# Small-sample bias of the Weibull shape estimate

For $n$ complete, independent fracture loads $x_i$ with survival probability $\exp[-(x/\eta)^\beta]$, and both parameters fitted by maximum likelihood,

$$E[\hat\beta]=\beta\left[1+\frac{c}{n}+O(n^{-2})\right],\qquad c=\frac{18\,(\pi^2-2\zeta(3))}{\pi^4}.$$

Here $c=$ 1.380. The large-$n$ premise is that the means of $\hat\beta/\beta-1$ and of its square can be expanded term by term in $1/n$.

## Rescaling the likelihood equation: one parameter survives

The likelihood equation for $\eta$ gives $\hat\eta^{\hat\beta}=n^{-1}\sum x_i^{\hat\beta}$. Set $y_i=(x_i/\eta)^\beta$, which is exponential with mean 1, and $u=\hat\beta/\beta$. The shape equation becomes

$$G(u)=\frac{\sum y_i^u\ln y_i}{\sum y_i^u}-\frac1u-\frac1n\sum\ln y_i=0 .$$

$G$ increases from $-\infty$ to a positive limit unless all loads are equal, so the root is unique with probability one. Neither $\eta$ nor $\beta$ appears, which settles two parameters:

- **Load scale $\eta$:** small or large, it has no effect on the bias.
- **Shape $\beta$:** the relative bias is the same at small and large $\beta$. The absolute bias is $c\beta/n$ to leading order and reaches one unit at $\beta=n/c$.

## Large $n$: the leading correction

Write $l=\ln y$, let $\gamma$ be Euler's constant, and let a bar denote a sample mean. For $n\to\infty$, $G(u)\to\psi(1+u)-1/u+\gamma=\psi(u)+\gamma$, where $\psi$ is the digamma function. At $u=1$ this limit vanishes, with first and second derivatives

$$B=\pi^2/6,\qquad C=-2\zeta(3).$$

Let $t=l-(1-\gamma)$ and $v=\psi'(2)=B-1$. At finite $n$, $G(1)=\bar p+r$ and $G'(1)=B+\bar q$ to the order needed, with

$$p=(y-1)t-1,\qquad q=y(t^2-v).$$

The term $r$ comes from the random denominator $\sum y_i$. Solving $G=0$ to second order gives

$$u-1=-\frac{\bar p+r}{B}+\frac{\bar p\,\bar q}{B^2}-\frac{C\bar p^2}{2B^3}.$$

Three averages are needed.

1. **Denominator:** $E[r]=-E[y^2t]/n=-1/n$, because $E[y^2l]=3-2\gamma$ and $E[y^2]=2$.
2. **Variance:** $-p=(1+l-yl)+(1-\gamma)(y-1)$. The first bracket has variance $1+v+(1-\gamma)^2$, the second factor $y-1$ has variance 1, and their covariance is $-(1-\gamma)$. Hence $E[p^2]=1+v=B$.
3. **Covariance:** with $\kappa=\psi''(2)=2-2\zeta(3)$, gamma-function moments give $E[yt]=0$, $E[yt^2]=v$, $E[yt^3]=\kappa$, $E[y^2t]=1$ and $E[y^2t^3]=2\kappa+3v$. Hence $E[pq]=\kappa+2v=2B-2\zeta(3)$.

Together,

$$n\,E[u-1]\to\frac{B+(2B-2\zeta(3))+\zeta(3)}{B^2}=\frac{3B-\zeta(3)}{B^2}=c .$$

The leading relative standard deviation is $\sqrt{E[p^2]/(nB^2)}=\sqrt6/(\pi\sqrt n)$.

## Small $n$: moments diverge

**Two dies.** The shape equation reduces to $z\tanh z=1$ with $z=u|\ln(y_1/y_2)|/2$. Its root is $z_0=$ 1.200. The log ratio follows the standard logistic law, so

$$P(u>U)=\tanh(z_0/U).$$

- For $U\gg z_0$ this is $z_0/U-z_0^3/(3U^3)+\dots$, so the mean is infinite.
- For $U\ll z_0$ it is $1-2e^{-2z_0/U}+\dots$
- The crossover lies at $U\sim z_0$, and the median of $u$ is 2.18.

The probability of exceeding $U$ bends from a plateau near 1 into the slow tail $z_0/U$ around $U=z_0$, and this tail makes the mean infinite. Plotted on logarithmic axes are the exact $P(u>U)=\tanh(z_0/U)$ for two dies and its leading large-$U$ term, with $z_0=$ 1.200 marked by the vertical line.

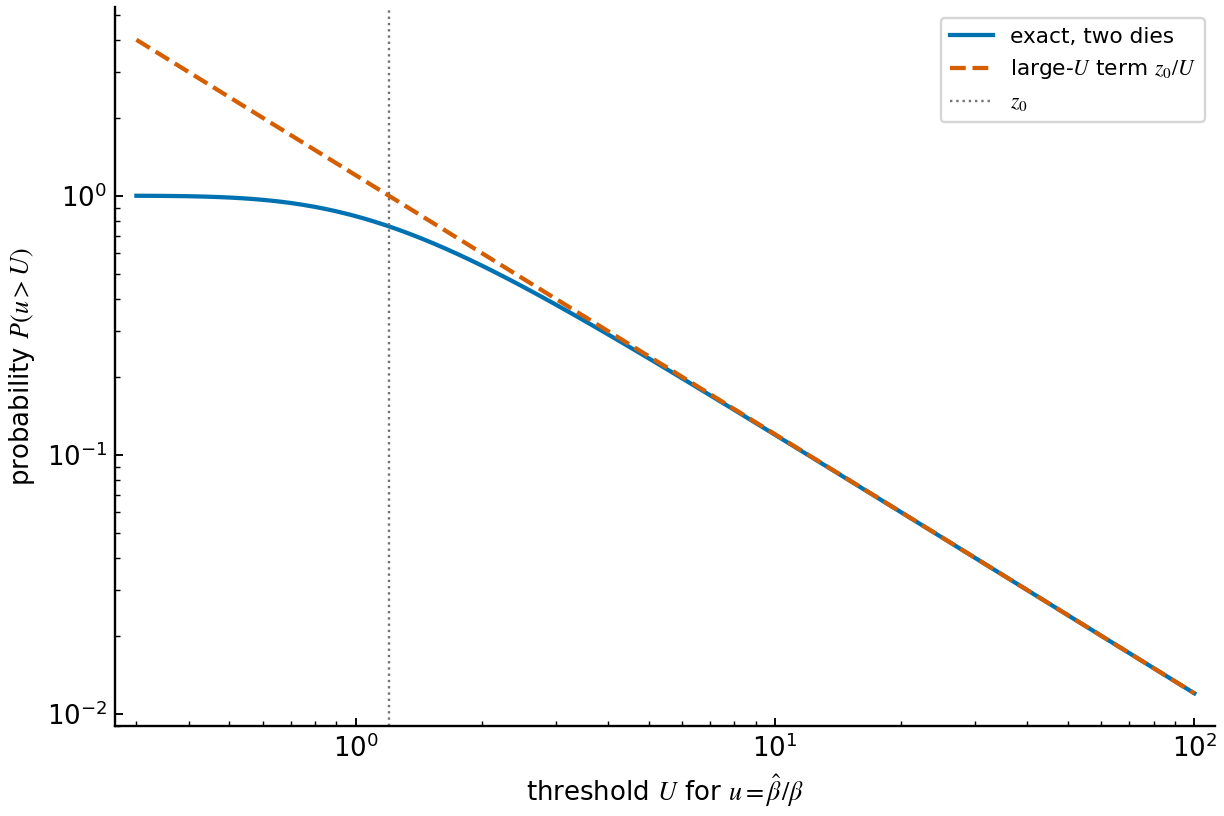

**General fixed $n$.** Let $\rho$ be the range of the $\ln y_i$. The weighted mean of the logs exceeds their plain mean by at most $\rho$, so $u\rho\ge1$. Now rescale the logs to span $[0,1]$. With weights $e^{t_i}$ on these rescaled logs $t_i$, the excess has a positive minimum $D_n$ over the compact set of configurations. It grows with $u\rho$, so $u\rho\le\max(1,1/D_n)$. For small $\rho_0$,

$$P(\rho<\rho_0)\simeq\frac{n!}{n^n}\,\rho_0^{\,n-1}.$$

Therefore $E[u^k]$ is finite for $k<n-1$ and infinite for $k\ge n-1$, with $k>0$. The mean requires $n\ge3$ and the variance $n\ge4$.

## Where the crossover in $n$ lies

Equating the leading bias and the leading standard deviation gives

$$n^*=\frac{\pi^2c^2}{6}=\frac{54\,(\pi^2-2\zeta(3))^2}{\pi^6}.$$

This is 3.13, between the last sample size with infinite variance and the first with finite variance. It is an extrapolation of the large-$n$ terms. For $n>n^*$, the ratio of leading bias to leading standard deviation is $\sqrt{n^*/n}<1$.

## Numbers for thinned Si dies

The leading terms give:

| Dies | Relative bias (%) | Relative standard deviation (%) | Ratio |
|---:|---:|---:|---:|
| 15 | 9.20 | 20.1 | 0.457 |
| 60 | 2.30 | 10.1 | 0.228 |
| 240 | 0.575 | 5.03 | 0.114 |

Take a model population with an assumed shape $\beta=$ 8. For 15 dies, the first-order mean estimate is 8.74 and the leading standard deviation is 1.61.

The corrected estimate is

$$\tilde\beta=\frac{\hat\beta}{1+c/n},\qquad E[\tilde\beta]=\beta[1+O(n^{-2})].$$

For 15 dies, this multiplies the fitted shape by 0.916.